# Moving spins and a rippled magnet

An electron's spin precesses in a magnetic field: its direction turns about the field at a rate $\gamma b$, where $b$ is the field strength and $\gamma$ a constant. If the electron travels through a field that keeps changing direction, the turns partly cancel. This is called **motional averaging**. It ties the loss of spin direction to the distance over which the field changes, so one can be used to find the other.

Our example is a model of a cobalt contact on silicon. The cobalt is magnetized along its surface and supplies electrons whose spins point along the magnetization. Its surface is not flat but rippled like a washboard, and the ripples produce a stray field in the silicon. At the depth of the electrons this field has the same strength everywhere, but its direction makes one full turn per ripple. Spins that precess in it lose part of their original alignment. The lost part is called the *inverted fraction*, because a strong field applied along the magnetization brings it back.

Each spin also has a lifetime $\tau$, the mean time after which other processes erase its direction. An electron at rest precesses about one fixed field for all that time and turns through an angle of about $\gamma b\tau$. As long as this angle is small, the inverted fraction is $(\gamma b\tau)^2/2$.

Now let the electron diffuse with diffusivity $D$. It feels roughly one field direction for a short time

$$t_c=\frac{\lambda^2}{4\pi^2 D},$$

where $\lambda$ is the length of one ripple, and then the direction changes. In one lifetime there are $\tau/t_c$ such steps, each turning the spin by about $\gamma b t_c$, now one way, now the other. In a random walk the squares of the steps add up, not the steps themselves:

$$\frac{\tau}{t_c}\,(\gamma b t_c)^2=(\gamma b\tau)^2\,\frac{t_c}{\tau}.$$

Motion has reduced the squared angle by the factor $t_c/\tau$. The inverted fraction shrinks by the same factor:

$$I\approx\frac{(\gamma b\tau)^2}{2}\,\frac{t_c}{\tau}.$$

A full solution for this ripple confirms the factor $1/2$ when diffusion is fast. Since $t_c$ is proportional to $1/D$, so is $I$. That is the straight dashed line in panel (d), which the solid curve joins on the right.

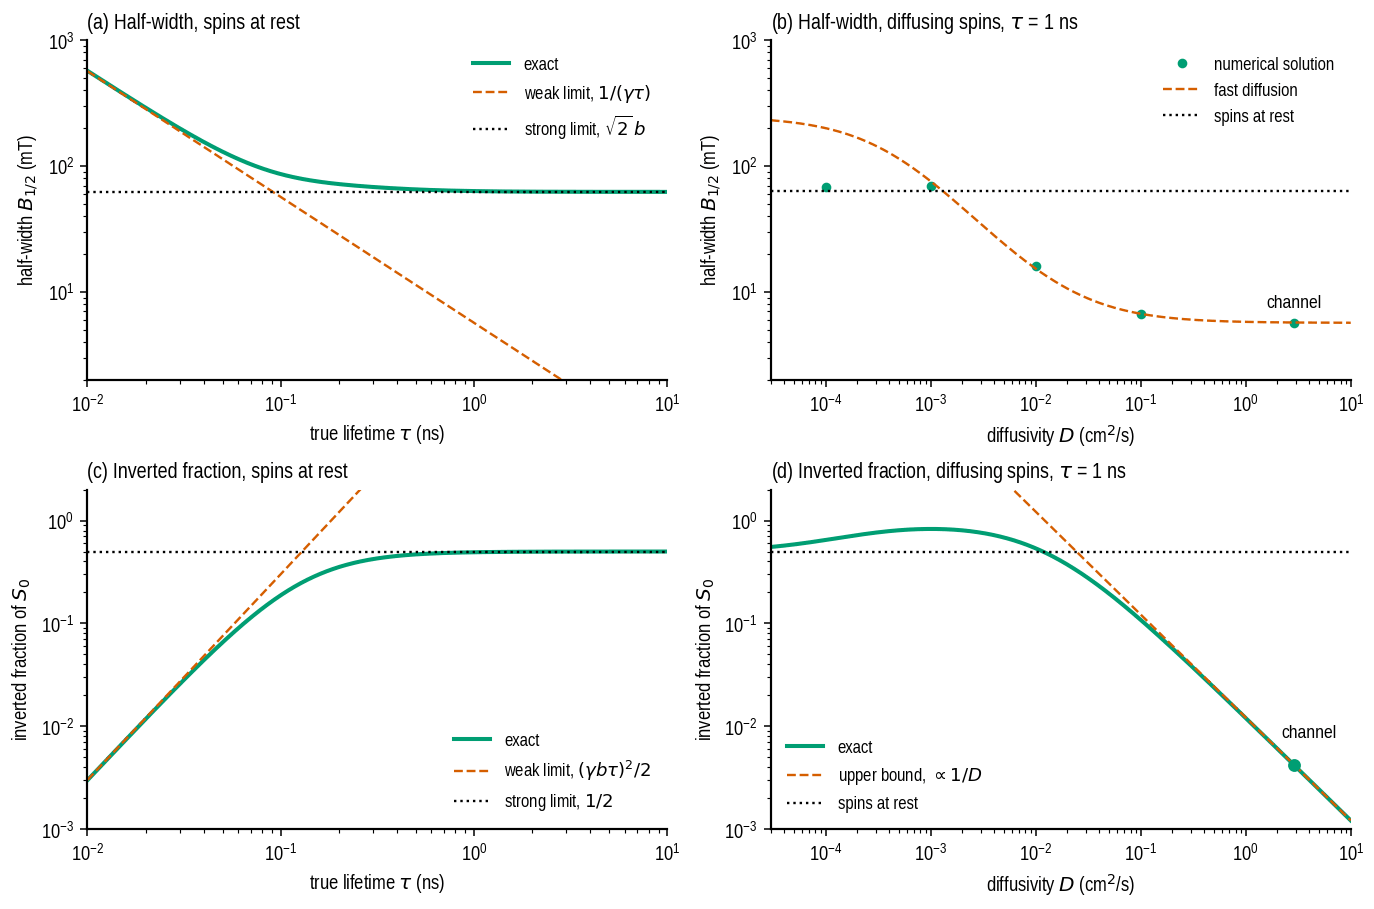

No axis shows the ripple length $\lambda$, yet the lower two panels contain it. We can get it out in three steps.

**Step 1: how fast do the spins turn?** In panel (c), where the spins are at rest, find the point where the dashed and dotted lines cross. There $(\gamma b\tau)^2/2=1/2$, so $\gamma b\tau=1$: the lifetime is just long enough for a turn of one radian. The crossing lies near $\tau=0.13$ ns, which gives

$$\gamma b\approx\frac{1}{0.13\ \text{ns}}\approx 7.7\ \text{radians per ns}.$$

Panel (d) is drawn for $\tau=1$ ns. For that lifetime $(\gamma b\tau)^2/2\approx 30$. No fraction can be 30, of course; the number only says what the small-angle formula would give without motion, and motion will now cut it down.

**Step 2: how long does one field direction last?** Go to $D=1\ \text{cm}^2/\text{s}$ in panel (d) and read the height $I$ of the solid curve. Remember that the small ticks on a logarithmic axis are not evenly spaced. Then

$$t_c\approx\frac{I}{30}\times 1\ \text{ns}.$$

You should find a little less than half a picosecond.

**Step 3: turn the time into a length.** Solving the formula for $t_c$ gives

$$\lambda=2\pi\sqrt{D\,t_c}.$$

With $D$ in $\text{cm}^2/\text{s}$ and $t_c$ in seconds, $\lambda$ comes out in centimetres, and $1\ \text{cm}=10^7$ nm. Your result should lie close to 40 nm, the ripple length assumed in the model. The square root is forgiving: a reading of $I$ that is 10% too high makes $\lambda$ only about 5% too long. A real interface has ripples of many lengths, and one number could not describe them all.

The time $t_c$ also tells us where the averaging argument must fail. At $D=1\ \text{cm}^2/\text{s}$ a spin turns by only about 0.003 radians before the field direction changes. Make $D$ a thousand times smaller, and $t_c$ becomes a thousand times longer: the spin now turns by about 3 radians, almost half a revolution, in each step. Such steps are no longer small.

Look at the solid curve there. It has a broad maximum, *above* the dotted line for spins at rest. Slow motion does more harm than none. A spin at rest keeps, on average, the part of its direction that lies along the local field. If it drifts slowly to a place where the field points elsewhere, some of that surviving part begins to precess too, and more alignment is lost. Motion protects the spins only when it carries them on before they have turned far.